# How large is the trapped-charge ripple in a tunnel barrier when the pulses almost touch?

I am modelling the barrier of a magnetic tunnel junction under a long train of identical voltage pulses. Each pulse lasts $w=10\ \text{ns}$, and the gap between pulses is $d=1\ \text{ns}$. The barrier contains identical, independent electron traps, and $f$ is the mean fraction of them that is filled.

- During a pulse, empty traps fill with an assumed time constant $t_c=40\ \text{ns}$, and no trap empties.
- During a gap, filled traps empty with an assumed time constant $t_e=20\ \text{ns}$, and no trap fills.
- The traps form a uniform sheet halfway between two parallel, perfectly conducting electrodes. The assumed trap density is $N=0.1\ \text{nm}^{-2}$, and the assumed relative permittivity of the barrier is $\varepsilon_r=10$.
- An empty trap is neutral and a filled one carries charge $-q$, where $q>0$ is the elementary charge.

My questions:

1. What is the swing $\Delta f$, the highest minus the lowest occupancy within a period, once the train has become periodic?
2. Starting from empty traps, how many pulses bring the peak occupancy to within 1% of its periodic value?
3. If I keep $w$ fixed and lengthen the gap to 20 ns, does the swing grow or shrink? A longer gap empties more traps, but it also lowers the overall occupancy.
4. How much does the trapped charge modulate the electric field in the barrier at the original gap?

---

## Answer

The swing grows with gap length. The lower occupancy at the start of each pulse leaves more empty traps to fill, and the periodic solution accounts for both effects.

### 1. The periodic swing

During a pulse, each empty trap fills at rate $1/t_c$. During a gap, each filled trap empties at rate $1/t_e$. Hence

$$\frac{df}{dt}=\frac{1-f}{t_c}\quad\text{(pulse)},\qquad \frac{df}{dt}=-\frac{f}{t_e}\quad\text{(gap)}.$$

In a pulse the empty fraction $1-f$ decays exponentially. In a gap the filled fraction $f$ does. Over a complete pulse and a complete gap, the respective decay factors are

$$a=e^{-w/t_c},\qquad b=e^{-d/t_e}.$$

Let $f_+$ be the occupancy at the end of a pulse and $f_-$ the occupancy at the end of a gap. Since $f$ rises throughout the pulse and falls throughout the gap, these are the maximum and the minimum. Periodicity requires

$$1-f_+=a(1-f_-),\qquad f_-=b f_+.$$

Substituting the second equation into the first gives $f_+(1-ab)=1-a$, so

$$f_+=\frac{1-a}{1-ab},\qquad f_-=\frac{b(1-a)}{1-ab},$$

and the difference is

$$\boxed{\Delta f=\frac{(1-a)(1-b)}{1-ab}}$$

For your pulse train,

$$a=\exp\left(-\frac{10\ \text{ns}}{40\ \text{ns}}\right)=0.7788,\qquad
b=\exp\left(-\frac{1\ \text{ns}}{20\ \text{ns}}\right)=0.9512.$$

The occupancy therefore moves between $f_-=0.812$ and $f_+=0.853$, with a swing

$$\Delta f=0.0416.$$

All three are pure numbers, because the times enter only as ratios.

### 2. The approach to the periodic state

Let $p_n$ be the occupancy at the end of pulse $n$. One gap followed by one pulse gives

$$p_n=1-a+ab\,p_{n-1}.$$

Subtracting the periodic condition $f_+=1-a+ab\,f_+$ shows that the deviation from $f_+$ is multiplied by $ab$ in every period. With empty traps at the start, $p_1=1-a=f_+(1-ab)$, and therefore

$$p_n=f_+\left[1-(ab)^n\right].$$

The relative shortfall is $(ab)^n$. For an allowed shortfall $\eta$ of 1%,

$$n\ge\frac{\ln(1/\eta)}{w/t_c+d/t_e}=15.4.$$

The smallest whole number that satisfies this is **16 pulses**. The shortfall is then 0.823%, whereas one pulse earlier it is 1.11%.

### 3. What a longer gap does

At fixed $w$, the factor $a$ is fixed, and the gap enters through $b$ alone. Differentiating with respect to $b$ gives

$$\frac{\partial\Delta f}{\partial b}=-\frac{(1-a)^2}{(1-ab)^2}.$$

Since $db/dd=-b/t_e$, the chain rule yields

$$\frac{\partial\Delta f}{\partial d}=\frac{1}{t_e}\,\frac{b(1-a)^2}{(1-ab)^2}>0.$$

The swing thus rises monotonically with gap length. Two limits fix the ends of the curve:

- For $d\to0$, $b\to1$ and the slope tends to $1/t_e=0.0500\ \text{ns}^{-1}$. The swing vanishes, while $f_+$ and $f_-$ both tend to 1.
- For $d\to\infty$, $b\to0$ and the swing tends to $1-a=0.221$. Every pulse then starts with empty traps.

For the two gaps in your question:

| Gap (ns) | $b$ | $f_-$ | $f_+$ | $\Delta f$ |
|---:|---:|---:|---:|---:|
| 1 | 0.951 | 0.812 | 0.853 | 0.0416 |
| 20 | 0.368 | 0.114 | 0.310 | 0.196 |

Both the maximum and the minimum fall when the gap is lengthened, but the minimum falls further.

The swing $\Delta f$ climbs steeply at short gaps and then levels off towards $1-a$. It is plotted against the gap length $d$ together with the periodic maximum $f_+$ and minimum $f_-$, for fixed $w=10\ \text{ns}$, $t_c=40\ \text{ns}$ and $t_e=20\ \text{ns}$.

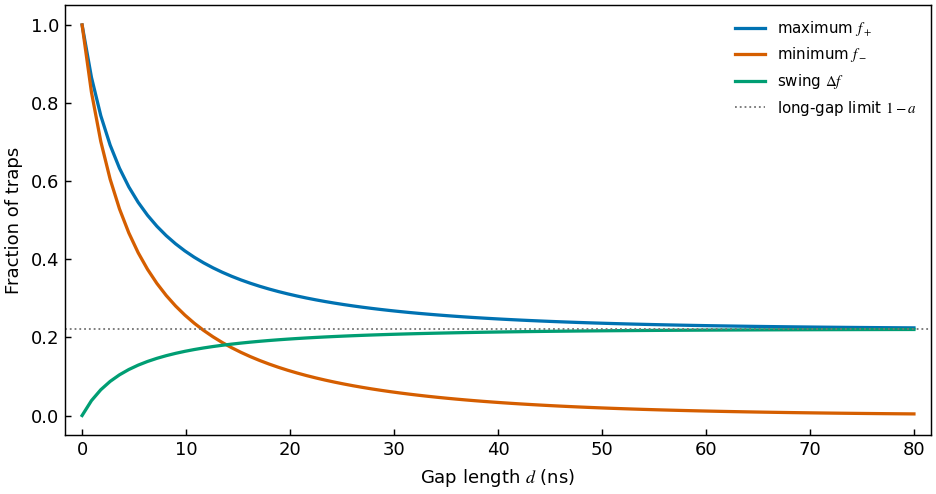

The growth is less than proportional. As $d$ increases, $b$ decreases, and so does $b/(1-ab)^2$, since its numerator falls and its denominator rises. The slope therefore decreases with $d$. Here the gap grows by a factor of 20, and the swing by a factor of 4.71.

### 4. The field modulation

Take the field component $E$ as positive from electrode 1 towards electrode 2. In a linear dielectric, the field of the trapped charge adds to the field of the applied voltage. To find the trapped-charge part, set the voltage between the electrodes to zero.

Let $E_1$ and $E_2$ be this part of the field on the two sides of the sheet. The sheet lies halfway across, so zero voltage means $E_1+E_2=0$. Its charge per area is $-qNf$, and Gauss's law gives

$$\varepsilon_0\varepsilon_r(E_2-E_1)=-qNf.$$

Together these equations yield

$$E_1=\frac{qNf}{2\varepsilon_0\varepsilon_r},\qquad E_2=-E_1.$$

The barrier thickness has cancelled. Since the field is proportional to $f$, its swing on either side has magnitude

$$\Delta E=\frac{qN\,\Delta f}{2\varepsilon_0\varepsilon_r}.$$

With $q/\varepsilon_0=18.10\ \text{V nm}$,

$$\Delta E=\frac{(18.10\ \text{V nm})(0.1\ \text{nm}^{-2})(0.0416)}{2(10)}
=3.77\ \text{mV/nm}.$$

The product of V nm and $\text{nm}^{-2}$ is V/nm, which is then converted to mV/nm.

At the end of each pulse, the trapped-charge field itself has magnitude

$$\frac{qNf_+}{2\varepsilon_0\varepsilon_r}=77.2\ \text{mV/nm}.$$

The ratio of swing to peak is $\Delta f/f_+=1-b=4.88\%$. In this model, a short gap suppresses the ripple but leaves most of the trapped charge in place.